QUESTION

How clean can a liquid aluminium–silicon layer make a solar wafer?

My wafer has 180 µm of silicon, and one face carries a 2 µm liquid Al–Si layer during the anneal. The layer takes up a dissolved metal impurity with segregation coefficient S. What is the lowest impurity concentration the wafer can reach at equilibrium, and how does it scale with S and the two thicknesses? When does a thicker layer stop helping?

ANSWER

With a clean, unsaturated layer the limit is

C/C₀ = 1/(1 + G), where G = S·d/W.

For your thicknesses and an assumed S = 10000, the wafer keeps 0.892 % of its metal.

Premises and derivation

W is the thickness of the solid silicon and d that of the liquid, both held fixed during the anneal. C₀ and C are the initial and final impurity concentrations in the silicon, in atoms per volume. All impurity atoms in the silicon are dissolved, none leave the wafer–layer system, and both phases are uniform at the end. The segregation coefficient is S = C_layer/C, also with atoms per volume, and does not depend on concentration.

Per unit area, the silicon starts with C₀W atoms. At the end it holds CW and the layer holds S·C·d. Conservation gives

C₀W = CW + S·C·d,

and division by C₀W gives the limit above.

What dimensional analysis gives

The quantities are C, C₀, W, d and S. Because S is constant, multiplying every metal concentration by one factor leaves the equations valid, so the number of atoms counts as a dimension of its own beside length. Five quantities and two dimensions leave three groups:

C/C₀ = f(S, d/W).

Conservation goes one step further: S and d/W enter through their product G. Doubling S and doubling d therefore have the same effect on C/C₀.

G is also the final ratio of metal in the layer to metal in the silicon, S·C·d/(C·W).

Small and large G

Write r = C/C₀.

Weak gettering, G ≪ 1:
r = 1 − G + G² − …
The leading loss is proportional to S and to d, and inversely proportional to W.

Strong gettering, G ≫ 1:
r = 1/G − 1/G² + …
In the original variables, r ≈ (W/(S·d))·(1 − W/(S·d)).

The errors follow in closed form. Relative to the full r:

• replacing r by 1 gives an error of +G;
• replacing r by 1 − G gives −G²;
• replacing r by 1/G gives +1/G;
• replacing r by 1/G − 1/G² gives −1/G².

For a tolerance of 1 % and your d/W, the one-term forms serve for S below 0.900 or above 9000. The two-term forms widen these ranges to S below 9 or above 900.

Where the crossovers lie

The two leading forms, 1 and 1/G, meet at G = 1, where r = 1/2. Holding the other two parameters at your values and the assumed S, this means:

• in S: S* = W/d = 90
• in d: d* = W/S = 18 nm
• in W: W* = S·d = 2 cm

The crossover is gradual: r falls from 9/10 to 1/10 as G rises from 1/9 to 9. The local exponent is

d(ln r)/d(ln G) = −G/(1 + G),

which runs from 0 at small G to −1 at large G and equals −1/2 at the crossover.

Here is the same wafer and layer with four trial values of S. The last entry is the two-term form for the side of G = 1 on which the case lies.

S = 10: G = 0.111, r = 0.900, two-term form 0.889
S = 100: G = 1.11, r = 0.474, two-term form 0.0900
S = 1000: G = 11.1, r = 0.0826, two-term form 0.0819
S = 10000: G = 111, r = 0.00892, two-term form 0.00892

Your wafer in numbers

Take C₀ = 10¹³ cm⁻³ as the starting concentration. With the assumed S = 10000, the silicon ends at 8.92 × 10¹⁰ cm⁻³ and the layer at 8.92 × 10¹⁴ cm⁻³. The local exponent is −0.991. By the full formula, doubling d multiplies C by 0.502.

For a target ratio r, the required thickness is

d = (W/S)·(1/r − 1).

A target of 0.1 % needs 18.0 µm. These concentrations and this thickness belong to the model with the assumed S.

Is a thinner wafer cleaner?

That depends on what stays fixed.

At fixed C₀, a thinner wafer brings less metal. For W ≪ S·d the final C is proportional to W, and halving your W multiplies C by 0.502.

At fixed metal per area, Q = C₀W, conservation reads C = Q/(W + S·d). The two limits are

W ≪ S·d: C ≈ (Q/(S·d))·(1 − W/(S·d)),
W ≫ S·d: C ≈ (Q/W)·(1 − S·d/W).

In the first limit the wafer thickness drops out at leading order. Halving your W then multiplies C by 1.0045, a slight increase, because the silicon itself stores less of the fixed amount.

When a thicker layer stops helping: metal in the layer

Let the layer start with impurity concentration B. Conservation becomes C₀W + B·d = C·(W + S·d), which rearranges to

C = B/S + (C₀ − B/S)/(1 + G).

The layer cleans the wafer if B < S·C₀. For a thin layer,

C ≈ C₀ − (S·C₀ − B)·d/W,

and for a thick one,

C ≈ B/S + (C₀ − B/S)·W/(S·d).

The floor B/S does not depend on either thickness.

Compared with a clean layer of the same d, the final C is larger by the factor 1 + B·d/(C₀W). The factor reaches 2 at d = C₀W/B, where layer and silicon start with equal amounts of metal.

For an assumed B = 10¹⁴ cm⁻³, that thickness is 18 µm and the floor is 1.00 × 10¹⁰ cm⁻³. At your 2 µm the factor is 1.11, which puts the silicon at 9.91 × 10¹⁰ cm⁻³.

The layer thickness d is varied in the plot of the final C, with W = 180 µm, S = 10000, C₀ = 10¹³ cm⁻³ and, for the layer that starts with metal, B = 10¹⁴ cm⁻³ held fixed. With a clean layer C keeps falling as d grows, while with metal in the layer it levels off at the floor B/S. At the marked thickness d = C₀W/B the two curves differ by a factor of 2, and beyond it a thicker layer brings little further cleaning.

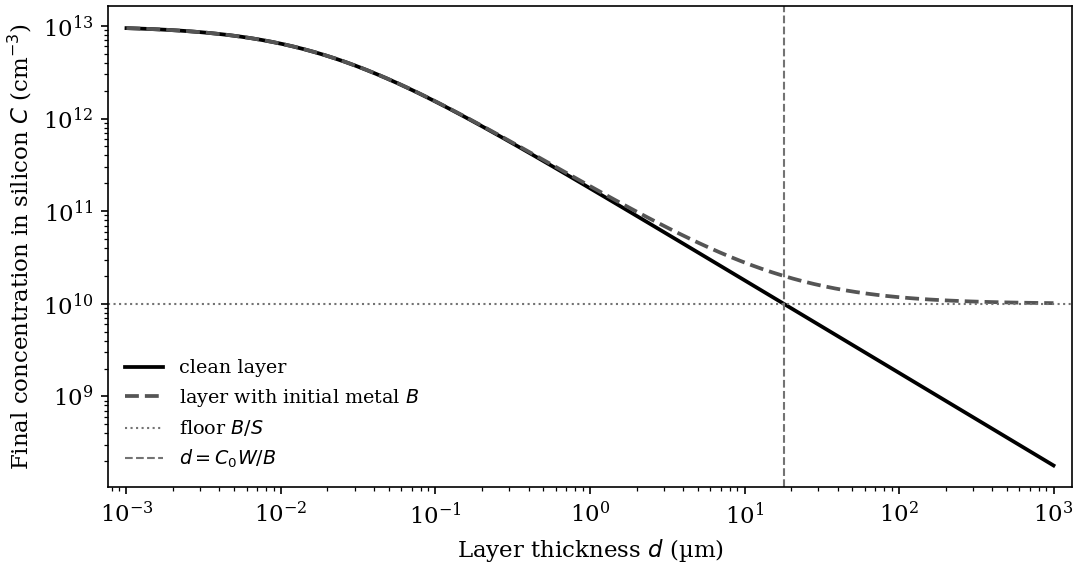

How much metal the layer can take: saturation

Let C_sat be the highest impurity concentration the liquid can dissolve. A clean layer stays unsaturated if S·C < C_sat, which means

C₀ < C_sat·(1/S + d/W).

For G ≪ 1 the bound tends to C_sat/S, with the leading correction factor 1 + G. For G ≫ 1 it tends to C_sat·d/W, with the factor 1 + 1/G. The crossover is again at G = 1: below it the silicon holds most of the metal at the bound, above it the layer does.

With an assumed C_sat = 10¹⁸ cm⁻³, the bound for your stack is C₀ = 1.12 × 10¹⁶ cm⁻³. Your starting concentration lies below it, so the unsaturated formula applies within this model.